**Adatom level on a metal line: a ladder model of Gurney broadening**

**Statement**

A level ε_a couples with strength V to each state of a flat, unbounded band with ρ states per energy and spin. Electrons do not interact, and T = 0. In the continuum limit, with V²ρ held fixed:

- The level becomes a Lorentzian of half-width at half-maximum Δ = πV²ρ.
- Its lifetime is τ = ħ/(2Δ).
- Its occupancy per spin is n = 1/2 − (1/π) arctan[(ε_a − E_F)/Δ].

The model below has one adatom level and a ladder of equally spaced metal levels. Its weights and decay have closed forms at finite spacing.

**Model**

Energies are counted from E_F, and ε = ε_a − E_F. For one spin:

- adatom state |a⟩ at energy ε
- metal states |k⟩ at E_k = (k + 1/2)d, with k running over all integers
- real coupling ⟨a|H|k⟩ = V, the same for every k

Hence ρ = 1/d and Δ = πV²/d. Sums over k are taken in pairs ±E_k, as the limit of a ladder cut off symmetrically.

Assumed parameters of the model: ε = 0.6 eV, V = 0.15 eV, d = 0.2 eV. They give Δ = 0.353 eV.

**Levels**

Row k of the eigenvalue equation gives c_k = V c_a/(E − E_k). Row a then gives

E − ε = V² Σ_k 1/(E − E_k) = −Δ tan(πE/d).

The function E − ε + Δ tan(πE/d) rises from −∞ to +∞ between neighbouring E_k. Each gap therefore holds one eigenvalue E_j, with (j − 1/2)d < E_j < (j + 1/2)d. Solving for the branch index:

j = E_j/d + (1/π) arctan[(E_j − ε)/Δ].

For the assumed parameters, the level j = 0 lies at E_0 = 0.0629 eV.

**Weights**

Normalisation gives the adatom weight w_j = |c_a|² of level j:

1/w_j = 1 + V² Σ_k 1/(E_j − E_k)² = 1 + (πV/d)² / cos²(πE_j/d).

Use 1/cos² = 1 + tan², the eigenvalue equation and πV/d = Δ/V:

w_j = V² / [(E_j − ε)² + Δ² + V²].

The weights lie on a Lorentzian curve of half-width √(Δ² + V²), here 0.384 eV. This is weight per level, not weight per energy.

For weight per energy, treat j as a continuous index. Its derivative is the level density

dj/dE = 1/d + (1/π) Δ/[(E − ε)² + Δ²].

Since V² = Δd/π, the product is

w · dj/dE = (1/π) Δ/[(E − ε)² + Δ²].

This is the Lorentzian of half-width Δ, at every spacing d. The extra V² in the weight is cancelled by the extra level density near ε.

Compared with w/d, the weight per level divided by the metal spacing, the weight per energy w · dj/dE has a higher and narrower peak at ε. Both are plotted for ε = 0.6 eV, V = 0.15 eV and d = 0.2 eV, with points at the discrete levels E_j. The difference between the curves is the part due to the extra level density, and it fades away from ε.

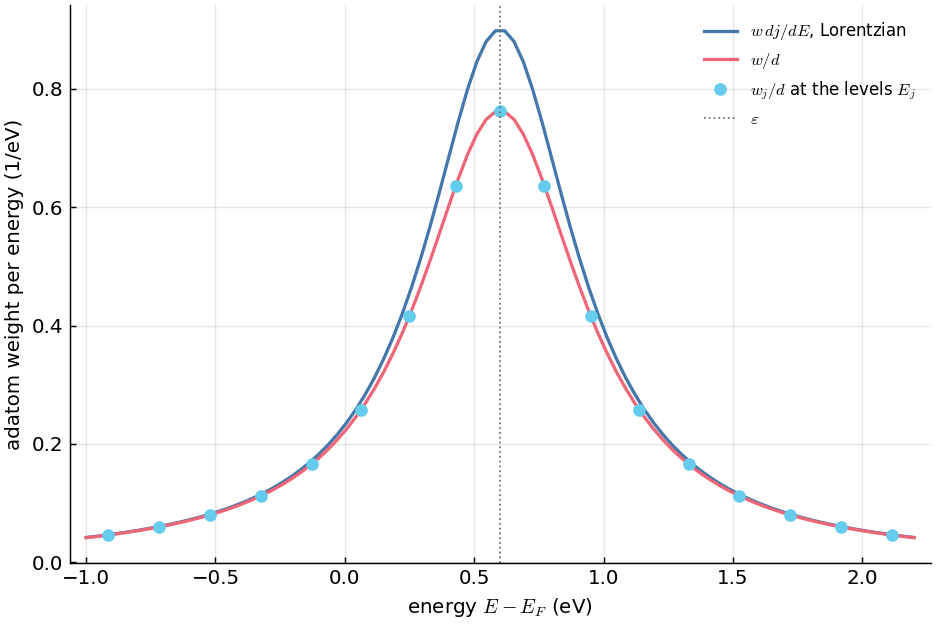

**Lifetime**

The adatom element of the resolvent is

G(E) = Σ_j w_j/(E − E_j) = 1/[E − ε + Δ tan(πE/d)].

Put q = exp(2πiE/d). Then tan(πE/d) = i − 2iq/(1 + q). With G₀ = 1/(E − ε + iΔ),

G − G₀ = [2iΔq/(1 + q)] G G₀.

An electron starts in |a⟩ at t = 0. For t > 0 its amplitude to be there is

A(t) = (i/2π) ∫ G(E) exp(−iEt/ħ) dE,

taken along a line Im E = η > 0.

1. In the term G − G₀, the exponentials combine to exp[iE(2π/d − t/ħ)]. For t < h/d this decays upward, where the integrand has no poles. The contour closes upward and the term vanishes.
2. In the term G₀, the contour closes downward around the pole ε − iΔ.

Therefore

A(t) = exp(−iεt/ħ) exp(−Δt/ħ) for 0 < t < h/d.

The survival probability is |A|² = exp(−2Δt/ħ), so its 1/e time is τ = ħ/(2Δ). The amplitude decays at rate Δ/ħ, the probability at twice that rate.

Here τ = 0.931 fs, and the exponential law holds up to h/d = 20.7 fs. As d → 0 at fixed Δ, this window grows without bound.

Letting t → 0 in A(t) = Σ_j w_j exp(−iE_j t/ħ) also gives Σ_j w_j = 1.

**Occupancy**

Take ε ≠ 0, so that no eigenvalue lies at E_F. At T = 0 the levels with E_j < 0 are filled, and the occupancy is n_d = Σ w_j over these levels. For each level, with the integral taken symmetrically about y = 0,

1/2 + (1/2π) ∫ dy/(iy − E_j) = 1 if E_j < 0, and 0 if E_j > 0.

Multiply by w_j and sum. Since tan(iu) = i tanh u,

n_d = 1/2 − (1/π) ∫₀^∞ ε dy / {ε² + [y + Δ tanh(πy/d)]²}.

This is the occupancy of the discrete model, with all its levels included.

**Continuum limit**

Let d → 0 at fixed Δ, so V² = Δd/π → 0. For each y > 0 the tanh tends to 1. The integrand is bounded in magnitude by |ε|/(ε² + y²), which is integrable, so the limit may be taken inside:

∫₀^∞ ε dy/[ε² + (y + Δ)²] = arctan(ε/Δ).

Hence n = 1/2 − (1/π) arctan(ε/Δ), the general statement. Integrating the Lorentzian from −∞ to E_F gives the same result.

For ε > 0, reducing d raises the tanh and lowers the integrand. So n_d rises towards n from below.

**Comparison in numbers**

Δ and ε are kept at the values above, and V follows from V² = Δd/π.

- d = 0.2 eV: V = 0.15 eV, n_d = 0.1615
- d = 0.100 eV: V = 0.106 eV, n_d = 0.1655
- d = 0.0500 eV: V = 0.0750 eV, n_d = 0.1675
- d → 0: V → 0, n = 0.1694

With equal occupancy of both spins, the continuum result puts 2n = 0.339 electrons in the adatom level.

**Exercise**

Where must the level lie for an occupancy of 1/4 per spin in the continuum limit?

Answer: arctan(ε/Δ) = π/4, so ε = Δ. The level lies one half-width above E_F, at 0.353 eV for the assumed coupling and spacing.